## Appendix: Diffusion length from a radial doping dip

### Problem

A long float-zone ingot of natural silicon, 100 mm in diameter, is doped by thermal neutrons through $^{30}\mathrm{Si}(n,\gamma)^{31}\mathrm{Si}\to{}^{31}\mathrm{P}$. The table gives the concentration $N$ of phosphorus produced by the irradiation, in readings made up for this exercise.

| Reading | $r$ (mm) | $N$ (cm⁻³) |
|---|---|---|
| 1 | 10 | 8.86 × 10¹³ |
| 2 | 45 | 8.97 × 10¹³ |
| 3 | 30 | 8.91 × 10¹³ |

Each reading has an independent standard deviation $s=$ 10¹¹ cm⁻³, rounding included. From readings 1 and 2, infer the neutron diffusion length $L_d$ and the surface concentration $N_R$. Find the excess of the edge over the centre, and use reading 3 as a check.

### Model

The premises are one-group diffusion, a uniform isotropic thermal field around the ingot, and no axial variation. The $^{30}$Si density is uniform and constant, and all $^{31}$Si has decayed. With diffusion coefficient $D_n$, macroscopic absorption cross section $\Sigma_a$ and $L_d=\sqrt{D_n/\Sigma_a}$, the flux obeys

$$\phi''+\frac{\phi'}{r}=\frac{\phi}{L_d^2}.$$

The solution finite on the axis is proportional to the modified Bessel function $I_0(r/L_d)$. Since $N$ is proportional to the local fluence,

$$N(r)=N_R\,\frac{I_0(r/L_d)}{I_0(R/L_d)},\qquad E\equiv\frac{N_R-N(0)}{N(0)}=I_0(R/L_d)-1 .$$

For $R\ll L_d$, $I_0(x)=1+x^2/4+\dots$ gives $E\approx R^2/(4L_d^2)$.

### Inversion

Write $x_i=r_i/L_d$. The ratio of the readings eliminates $N_R$:

$$q=\frac{N_2}{N_1}=\frac{I_0(x_2)}{I_0(x_1)} .$$

Define $a(x)=x\,I_1(x)/I_0(x)$. Then

$$\frac{d\ln q}{d\ln L_d}=-(a_2-a_1),\qquad a'(x)=x\left[1-\frac{I_1^2(x)}{I_0^2(x)}\right]>0,$$

because $0<I_1<I_0$ for $x>0$. Hence $q$ falls steadily with $L_d$, and the root is unique. To leading order,

$$L_d^2\approx\frac{r_2^2-r_1^2}{4\ln q},$$

which gives 197.5 mm; the full equation gives $L_d=$ 197.2 mm. The surface value follows from $N_R=N_2I_0(R/L_d)/I_0(x_2)$.

### Errors

To first order in independent reading errors,

$$\sigma_{\ln q}^2=\frac{s^2}{N_1^2}+\frac{s^2}{N_2^2},\qquad \frac{\sigma_L}{L_d}=\frac{\sigma_{\ln q}}{a_2-a_1}\approx\frac{\sigma_{\ln q}}{2\ln q}.$$

The factor $1/(a_2-a_1)=$ 41 amplifies the relative error of the ratio. For the excess,

$$\sigma_E=\frac{R}{L_d}\,I_1\!\left(\frac{R}{L_d}\right)\frac{\sigma_L}{L_d}.$$

The surface value depends on reading 2 directly and on both readings through $L_d$. With $a_R=a(R/L_d)$ and $w=(a_R-a_2)/(a_2-a_1)$,

$$\delta\ln N_R=(1+w)\,\delta\ln N_2-w\,\delta\ln N_1,$$

$$\frac{\sigma_{N_R}^2}{N_R^2}=(1+w)^2\frac{s^2}{N_2^2}+w^2\frac{s^2}{N_1^2}.$$

A calibration factor common to both readings cancels in $q$. It leaves $L_d$ and $E$ unchanged and multiplies $N_R$.

### Answer

| Quantity | Value | Standard deviation |
|---|---|---|
| $L_d$ (mm) | 197 | 13 |
| $N_R$ (cm⁻³) | 8.997 × 10¹³ | 1.3 × 10¹¹ |
| $E$ (%) | 1.61 | 0.21 |

The estimate $R^2/(4L_d^2)$ gives 1.61 % for $E$. At reading 3 the inferred profile predicts 8.906 × 10¹³ cm⁻³. The difference from the reading is smaller than $s$, so this reading is consistent with the model.

The plot below shows the inferred profile $N(r)$ from the axis to the surface, for $L_d=$ 197 mm and $N_R=$ 8.997 × 10¹³ cm⁻³, together with the three readings. The curve passes through readings 1 and 2 by construction, steepens towards the edge, and runs close to reading 3, which was not used in the inversion.

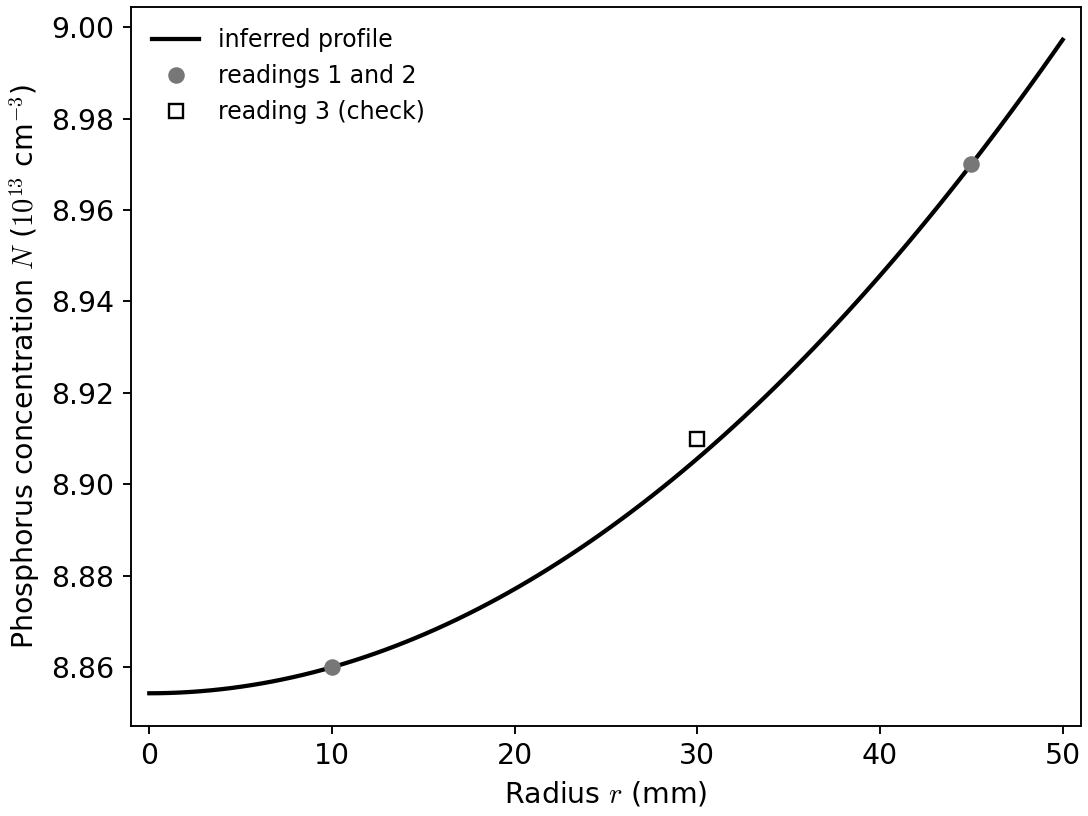

